## Inferring cobalt gettering parameters from optimum anneals

**Model.** Dissolved cobalt of mean concentration $C$ precipitates at oxide precipitates of fixed number and size:

$$-\frac{dC}{dt}=K(T)\,[C-C_{eq}(T)],\qquad K=K_0e^{-E_m/kT},\quad C_{eq}=C_0e^{-H_s/kT}.$$

$K$ is proportional to the diffusivity, and $E_m$, $H_s$, $K_0$ and $C_0$ are positive constants.

**Problem.** At each of two concentrations, samples are annealed at several temperatures. The temperature $T^*$ of fastest initial loss and the fractional loss rate $s=-\dot C/C$ at $T^*$ are recorded. The data are made for this exercise and rounded.

| | $C$ (cm$^{-3}$) | $T^*$ (K) | $s$ (s$^{-1}$) |
|---|---|---|---|
| 1 | 10¹⁴ | 1100 | 0.0102 |
| 2 | 10¹² | 955 | 0.0056 |

The standard errors are $\sigma_T=$ 5 K for each temperature and $\sigma=$ 0.03 for each $\ln s$. They are independent, and the concentrations are treated as free of error. Find the four parameters and their errors.

**Optimum.** With $\beta=1/kT$, the derivative of the loss rate is

$$\frac{d}{d\beta}\left[K(C-C_{eq})\right]=K\,[(E_m+H_s)C_{eq}-E_mC].$$

The bracket falls with $\beta$, so its zero is the maximum:

$$C_{eq}(T^*)=\frac{E_m}{E_m+H_s}\,C=\frac{n}{1+n}\,C,\qquad n=\frac{E_m}{H_s}.$$

Hence $s=K(T^*)/(1+n)$. Since $K\propto C_{eq}^{\,n}$, it follows that $s\propto C^n$.

**Inversion.** Let $L=\ln(C_1/C_2)$, $\ell=\ln(s_1/s_2)$, $\Delta=1/T_2-1/T_1$ and $g=T_2/(T_1-T_2)$. Taking ratios of the two optima gives

$$H_s=\frac{kL}{\Delta},\qquad E_m=\frac{k\ell}{\Delta},\qquad n=\frac{\ell}{L}.$$

Since $H_s/kT_1=Lg$ and $E_m/kT_1=\ell g$, the prefactors are

$$C_0=C_1\frac{\ell}{L+\ell}\,e^{Lg},\qquad K_0=s_1\left(1+\frac{\ell}{L}\right)e^{\ell g}.$$

**Errors.** To first order, $\delta\Delta=\delta T_1/T_1^2-\delta T_2/T_2^2$, so

$$\frac{\sigma_{H}}{H_s}=\varepsilon=\frac{\sigma_T}{\Delta}\sqrt{T_1^{-4}+T_2^{-4}},\qquad \frac{\sigma_{E}}{E_m}=\sqrt{\varepsilon^2+\frac{2\sigma^2}{\ell^2}},\qquad \frac{\sigma_n}{n}=\frac{\sqrt2\,\sigma}{\ell}.$$

The temperature errors cancel in $n$. For the prefactors, let $\sigma_g=\sigma_T\sqrt{T_1^2+T_2^2}/(T_1-T_2)^2$ and $q=g+1/(L+\ell)$. Then

$$\sigma^2_{\ln C_0}=\frac{2L^2\sigma^2}{\ell^2(L+\ell)^2}+L^2\sigma_g^2,\qquad \sigma^2_{\ln K_0}=[(1+q)^2+q^2]\sigma^2+\ell^2\sigma_g^2.$$

| Parameter | Value | Standard error |
|---|---|---|
| $H_s$ | 2.88 eV | 0.14 eV |
| $E_m$ | 0.374 eV | 0.032 eV |
| $n$ | 0.130 | 0.0092 |
| $C_0$ | 1.7 × 10²⁶ cm$^{-3}$ | factor 4.9 |
| $K_0$ | 0.60 s$^{-1}$ | factor 1.5 |

The factors are $e^{\sigma_{\ln C_0}}$ and $e^{\sigma_{\ln K_0}}$.

**Fastest schedule.** If the temperature can follow $T^*(C)$ without delay, no schedule removes cobalt faster at any $C$, so this one reaches each lower concentration first. Starting from $C_1$,

$$\frac{dC}{dt}=-s_1C_1\left(\frac{C}{C_1}\right)^{1+n},\qquad C=C_1(1+ns_1t)^{-1/n}.$$

At long times $C\propto t^{-H_s/E_m}$, here with exponent −7.68. Reaching $C_2$ takes

$$t_{12}=\frac1n\left(\frac1{s_2}-\frac1{s_1}\right),$$

which is 618 s. An isothermal anneal at $T_1$ instead approaches $C_{eq}(T_1)=$ 1.15 × 10¹³ cm$^{-3}$, which lies above $C_2$, and so never reaches $C_2$.

How much time does following the optimum save over holding one temperature? The plot shows $C(t)$ from $C_1$ for the fastest schedule and for isothermal anneals at $T_1=$ 1100 K and $T_2=$ 955 K, with the fitted parameters. The anneal at $T_1$ keeps up at first but levels off above $C_2$, while the one at $T_2$ starts more slowly and reaches $C_2$ only after 747 s, compared with 618 s for the schedule.

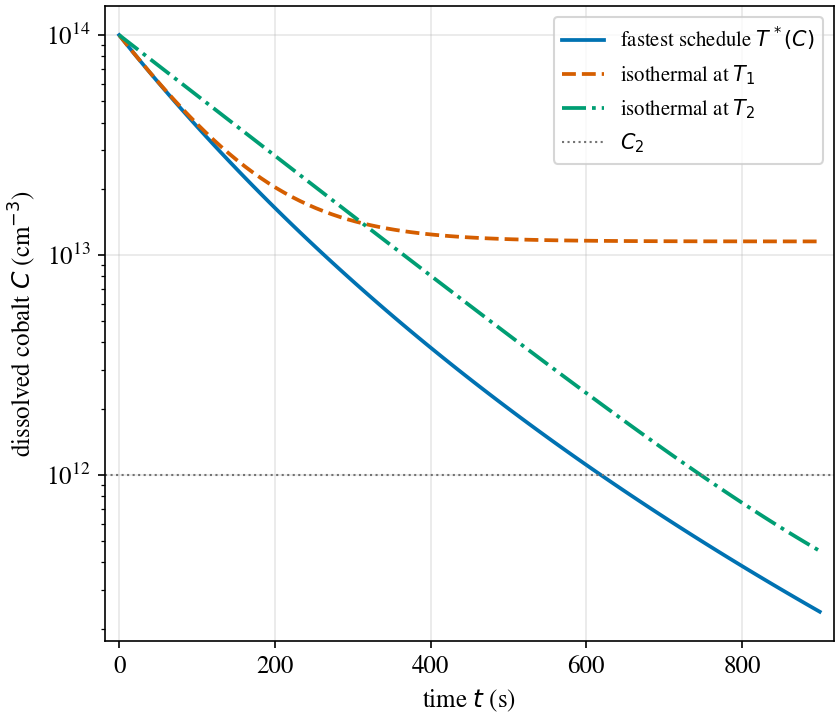

